# Crowding factor of a circular pad fed from one side

## Problem

A solder ball of a wafer-level package sits on a circular pad of a redistribution layer. Current enters the pad through its rim, mainly from the side of the trace, spreads in the pad and leaks down into the ball. Find the ratio of the largest to the mean vertical current density, show how it depends on the pad's parameters, and evaluate it for a model pad.

**Premises**

1. The pad is a disc of radius $a$ with uniform sheet resistance $R_s$. Its potential does not vary through its thickness, so it is a function $V(r,\theta)$ of the polar coordinates in the plane.
2. Below the pad lies an equipotential, taken as the zero of $V$. The path between them conducts vertically with uniform specific resistance $r_v$ (resistance times area), so the downward current density is $j=V/r_v$.
3. The state is steady, and Ohm's law holds in the pad: the sheet current (current per unit width) is $\mathbf K=-\nabla V/R_s$.
4. The inward sheet current at the rim is $K_0(1+\cos\theta)$ with $K_0>0$. The direction $\theta=0$ points from the centre towards the trace.

Current means conventional current, directed from pad to ball. Reversing it changes the sign of $V$, $\mathbf K$ and $j$ together and leaves the ratio unchanged.

Premise 4 expresses the one-sided feed: the inflow is $2K_0$ at $\theta=0$ and zero at $\theta=\pi$. The half of the rim facing the trace carries the fraction

$$\frac{1}{2\pi}\int_{-\pi/2}^{\pi/2}(1+\cos\theta)\,d\theta=\frac12+\frac1\pi$$

of the total current.

**Bessel convention.** The modified Bessel functions of the first kind are

$$I_n(x)=\sum_{m=0}^{\infty}\frac{(x/2)^{2m+n}}{m!\,(m+n)!},\qquad n=0,1,$$

and a prime on $I_n$ denotes the derivative with respect to its argument.

## Solution

### (a) Equation for the pad potential

Take any patch of the pad. In the steady state, the sheet current flowing out through its edge plus the current leaking down from it is zero. By the divergence theorem, and because the patch is arbitrary,

$$\nabla\cdot\mathbf K+j=0 .$$

Inserting $\mathbf K=-\nabla V/R_s$ and $j=V/r_v$ gives

$$\nabla^2V=\frac{R_s}{r_v}V=\frac{V}{L_T^2},\qquad L_T=\sqrt{\frac{r_v}{R_s}} .$$

Since $r_v$ has the unit Ω m² and $R_s$ the unit Ω, $L_T$ is a length, called the transfer length.

At the rim the outward normal is the radial direction. The inward sheet current is therefore $-K_r=(1/R_s)\,\partial V/\partial r$, and premise 4 becomes

$$\left.\frac{\partial V}{\partial r}\right|_{r=a}=R_sK_0(1+\cos\theta).$$

Define

$$\rho=\frac r{L_T},\qquad s=\frac a{L_T},\qquad V=R_sK_0L_T\,u(\rho,\theta).$$

The problem then contains the single parameter $s$:

$$\nabla_\rho^2u=u\quad(\rho<s),\qquad \left.\frac{\partial u}{\partial\rho}\right|_{\rho=s}=1+\cos\theta. \tag{1}$$

Because $R_s/r_v=1/L_T^2$, the vertical current density is

$$j=\frac{R_sK_0L_T}{r_v}u=\frac{K_0}{L_T}u. \tag{2}$$

### (b) The solution is unique and nowhere negative

**Uniqueness.** Let $w$ be the difference of two solutions of (1) that are smooth up to the rim. Then $\nabla_\rho^2w=w$, and $\partial w/\partial\rho=0$ at the rim. Multiplying the equation by $w$ and integrating by parts over the disc gives

$$\int\left(|\nabla_\rho w|^2+w^2\right)dA=\oint w\,\frac{\partial w}{\partial\rho}\,d\ell=0 .$$

Both terms on the left are non-negative, so $w=0$. Any smooth solution that is found is therefore the solution.

**Sign.** Let $u_-=\min(u,0)$. Multiplying $\nabla_\rho^2u=u$ by $u_-$ and integrating by parts gives

$$\int\left(|\nabla_\rho u_-|^2+u_-^2\right)dA=\oint u_-(1+\cos\theta)\,d\ell\le0,$$

because $u_-\le0$ and $1+\cos\theta\ge0$. The left side is non-negative, so $u_-=0$. Hence $u\ge0$: no part of the pad draws current back from the ball, and the peak of $j$ is also the peak of $|j|$.

### (c) Solving for the potential

The rim condition contains a constant and a cosine. Try

$$u=f_0(\rho)+f_1(\rho)\cos\theta .$$

With $\nabla_\rho^2=\partial_\rho^2+\rho^{-1}\partial_\rho+\rho^{-2}\partial_\theta^2$, equation (1) separates into

$$f_n''+\frac1\rho f_n'-\left(1+\frac{n^2}{\rho^2}\right)f_n=0,\qquad n=0,1,$$

or, after multiplication by $\rho^2$,

$$\left[\left(\rho\frac{d}{d\rho}\right)^2-n^2\right]f_n=\rho^2f_n .$$

The series $I_n$ satisfies this equation. The operator on the left multiplies the term of index $m$ by $(2m+n)^2-n^2=4m(m+n)$. For $m\ge1$ this turns it into $\rho^2$ times the term of index $m-1$, and the term $m=0$ vanishes.

The second independent solution diverges at the centre, as $\ln\rho$ for $n=0$ and as $1/\rho$ for $n=1$, so it does not belong to a smooth potential. Thus $f_0=A\,I_0(\rho)$ and $f_1=B\,I_1(\rho)$.

Two derivative relations follow from the series term by term. First,

$$I_0'(x)=\sum_{m=1}^{\infty}\frac{m\,(x/2)^{2m-1}}{(m!)^2}=\sum_{m=1}^{\infty}\frac{(x/2)^{2m-1}}{(m-1)!\,m!}=I_1(x).$$

Second,

$$\frac{d}{dx}\bigl[xI_1(x)\bigr]=\sum_{m=0}^{\infty}\frac{2(m+1)(x/2)^{2m+1}}{m!\,(m+1)!}=xI_0(x),$$

which gives $I_1'(x)=I_0(x)-I_1(x)/x$.

The rim condition now reads

$$A\,I_1(s)+B\,I_1'(s)\cos\theta=1+\cos\theta .$$

Comparing the constant and the cosine gives $A=1/I_1(s)$ and $B=1/I_1'(s)$. Both denominators are positive for $s>0$, since their series have positive terms. With (2),

$$\boxed{\,j(r,\theta)=\frac{K_0}{L_T}\left[\frac{I_0(r/L_T)}{I_1(s)}+\frac{I_1(r/L_T)}{I_1'(s)}\cos\theta\right]} \tag{3}$$

### (d) Peak, mean and crowding factor

**Peak.** For $\rho>0$ both $I_0$ and $I_1$ are positive and strictly increasing, because every power in their series has a positive coefficient. From $\cos\theta\le1$ it follows that

$$u(\rho,\theta)\le u(\rho,0)\le u(s,0).$$

The peak therefore lies at the rim point facing the trace, $r=a$, $\theta=0$:

$$j_{\max}=\frac{K_0}{L_T}\left[\frac{I_0(s)}{I_1(s)}+\frac{I_1(s)}{I_1'(s)}\right].$$

**Mean.** The total current entering through the rim is

$$I_{\rm tot}=\int_0^{2\pi}K_0(1+\cos\theta)\,a\,d\theta=2\pi aK_0 .$$

In the steady state all of it leaves vertically, so

$$\bar j=\frac{I_{\rm tot}}{\pi a^2}=\frac{2K_0}{a}.$$

Direct integration of (3) agrees. The cosine term integrates to zero over the angle, and $\int_0^s\rho I_0(\rho)\,d\rho=sI_1(s)$, so

$$\bar j=\frac{K_0}{L_T}\,\frac{1}{\pi s^2}\,\frac{2\pi\,sI_1(s)}{I_1(s)}=\frac{2K_0}{sL_T}=\frac{2K_0}{a}.$$

**Ratio.** Dividing the peak by the mean and using $a/L_T=s$ gives

$$\boxed{\,C(s)=\frac{j_{\max}}{\bar j}=\frac s2\left[\frac{I_0(s)}{I_1(s)}+\frac{I_1(s)}{I_1'(s)}\right],\qquad s=a\sqrt{\frac{R_s}{r_v}}\,} \tag{4}$$

The first term comes from the uniform part of the feed and the second from its cosine part. The total current cancels from the ratio.

### (e) Limits

**Small pad, $s\to0$.** The series give

$$I_0=1+\frac{s^2}{4}+O(s^4),\quad I_1=\frac s2\left[1+\frac{s^2}{8}+O(s^4)\right],\quad I_1'=\frac12+O(s^2).$$

The two terms of (4) become

$$\frac s2\frac{I_0}{I_1}=\frac{1+s^2/4}{1+s^2/8}+O(s^4)=1+\frac{s^2}{8}+O(s^4),$$

$$\frac s2\frac{I_1}{I_1'}=\frac{s^2}{2}+O(s^4).$$

Hence

$$C(s)=1+\frac58s^2+O(s^4). \tag{5}$$

The leakage becomes uniform as $s\to0$. At order $s^2$ the cosine part of the feed contributes four times as much to the excess $C-1$ as the uniform part.

**Large pad, $s\to\infty$.** The standard asymptotic form is

$$I_n(s)=\frac{e^s}{\sqrt{2\pi s}}\left[1-\frac{4n^2-1}{8s}+O(s^{-2})\right].$$

It gives

$$\frac{I_0}{I_1}=\frac{1+1/(8s)}{1-3/(8s)}+O(s^{-2})=1+\frac1{2s}+O(s^{-2}).$$

From $I_1'=I_0-I_1/s$,

$$\frac{I_1'}{I_1}=\frac{I_0}{I_1}-\frac1s=1-\frac1{2s}+O(s^{-2}),\qquad \frac{I_1}{I_1'}=1+\frac1{2s}+O(s^{-2}).$$

Adding the two ratios and multiplying by $s/2$ gives

$$C(s)=s+\frac12+O(s^{-1}). \tag{6}$$

To leading order $j_{\max}=s\bar j=2K_0/L_T$, which is the largest rim inflow divided by one transfer length. At fixed total current this equals $I_{\rm tot}/(\pi aL_T)$. In this limit, enlarging the pad lowers the peak as $1/a$, while the mean falls as $1/a^2$.

The plot below compares the full crowding factor (4) with the leading terms of (5) and (6) as functions of $s$, the only parameter. The full curve starts along the small-pad parabola and passes over to the large-pad straight line around $s=1$, where it is 1.52 against 1.50 on the line. Beyond this the line stays close to the full result, while the parabola rises well above it.

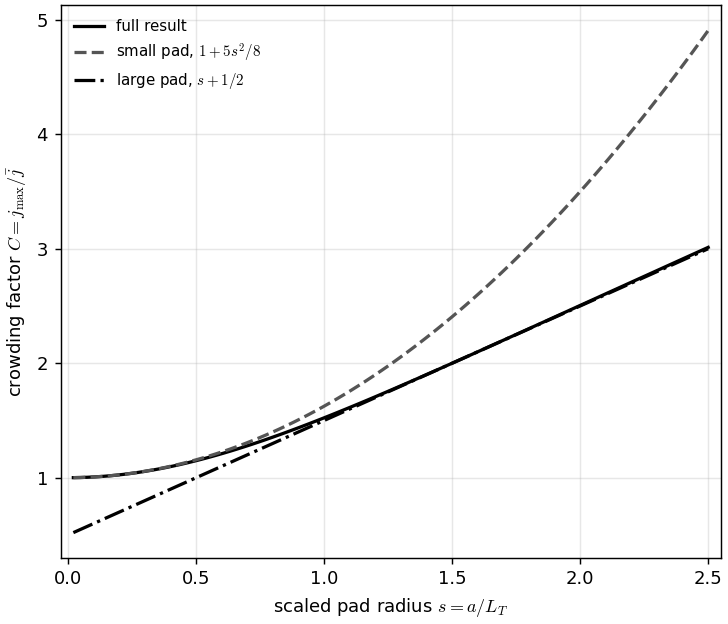

### (f) The crowding factor rises strictly with $s$

Define $g(s)=sI_1'(s)/I_1(s)$. The relation $I_1'=I_0-I_1/s$ gives $sI_0/I_1=1+g$, and the definition gives $sI_1/I_1'=s^2/g$. Thus

$$C=\frac12\left[1+g+\frac{s^2}{g}\right]. \tag{7}$$

It suffices to show that $g$ and $s^2/g$ both increase.

**First part.** Write $I_1=\sum_mc_ms^{2m+1}$ with $c_m>0$. Then

$$g=\frac{\sum_m(2m+1)c_ms^{2m+1}}{\sum_mc_ms^{2m+1}}$$

is the mean of the exponent $2m+1$ with positive weights $c_ms^{2m+1}$. Applying $s\,d/ds$ to this quotient gives the mean square of the exponent minus the square of its mean. That is the variance of the exponent, which is positive because more than one exponent carries weight. So $g'>0$.

**Second part.** The equation $(s\,d/ds)^2I_1=(s^2+1)I_1$ from part (c), together with $s\,dI_1/ds=gI_1$, gives

$$sg'=s^2+1-g^2 .$$

Therefore

$$s\frac{d}{ds}\frac{s^2}{g}=\frac{s^2}{g^2}\left(2g-sg'\right)=\frac{s^2}{g^2}\left[(g+1)^2-s^2-2\right].$$

Let $h=g+1$ and $D=h^2-s^2-2$. As $s\to0$, $g\to1$ and $D\to2$, so $D$ starts positive. Suppose it had a first zero at some $s_1>0$. Then $D'(s_1)\le0$. The equation for $g$ gives

$$sh'=s^2+2h-h^2,$$

which at $D=0$, where $s^2=h^2-2$, reduces to $sh'=2h-2$. Hence at $s_1$

$$sD'=2h\,(2h-2)-2s^2=2h^2-4h+4=2(h-1)^2+2>0,$$

a contradiction. So $D>0$ for all $s>0$, and $s^2/g$ increases.

By (7), $C$ increases strictly. By (5) and (6) it runs from 1 to infinity, so each target value $C>1$ belongs to one value of $s$. Within the premises, a lower sheet resistance, a higher specific resistance of the vertical path or a smaller radius each lowers the crowding factor.

### (g) Numerical illustration: model ball pad on a redistribution layer

Consider a model pad of radius 100 µm and thickness 5 µm, carrying a total current of 0.5 A. The film resistivity is assumed to be 2 × 10⁻⁸ Ω m, and the specific resistance of the vertical path into the ball is assumed to be 4 Ω µm². The results belong to this model.

**Sheet resistance.** For a uniform film of thickness $t$ and resistivity $\varrho$, $R_s=\varrho/t$, which is 4 mΩ.

**Transfer length.** $L_T=\sqrt{r_v/R_s}$ is 31.6 µm.

**Scaled radius.** $s=a/L_T$ is 3.16.

**Crowding factor.** Equation (4) gives $C$ = 3.68. The uniform part of the feed contributes 1.93 and the cosine part 1.75. The two leading terms of (6), $s+\frac12$, give 3.66.

**Current densities.** The mean is $\bar j=I_{\rm tot}/(\pi a^2)$. By (3), the ratio $j/\bar j$ is $s/[2I_1(s)]$ at the centre. At the rim point opposite the trace the cosine term changes sign, so the ratio there is $\frac s2[I_0(s)/I_1(s)-I_1(s)/I_1'(s)]$.

| Position | $j/\bar j$ | $j$ (A/mm²) |
|---|---|---|
| Rim, facing the trace | 3.68 | 58.6 |
| Centre | 0.346 | 5.50 |
| Rim, opposite the trace | 0.171 | 2.72 |
| Mean over the pad | 1 | 15.9 |

The potential at the most heavily loaded point is $r_vj_{\max}$, or 0.234 mV above the equipotential. In this model the ball's mean current density of 15.9 A/mm² thus goes with a local value of 58.6 A/mm² at the rim point facing the trace.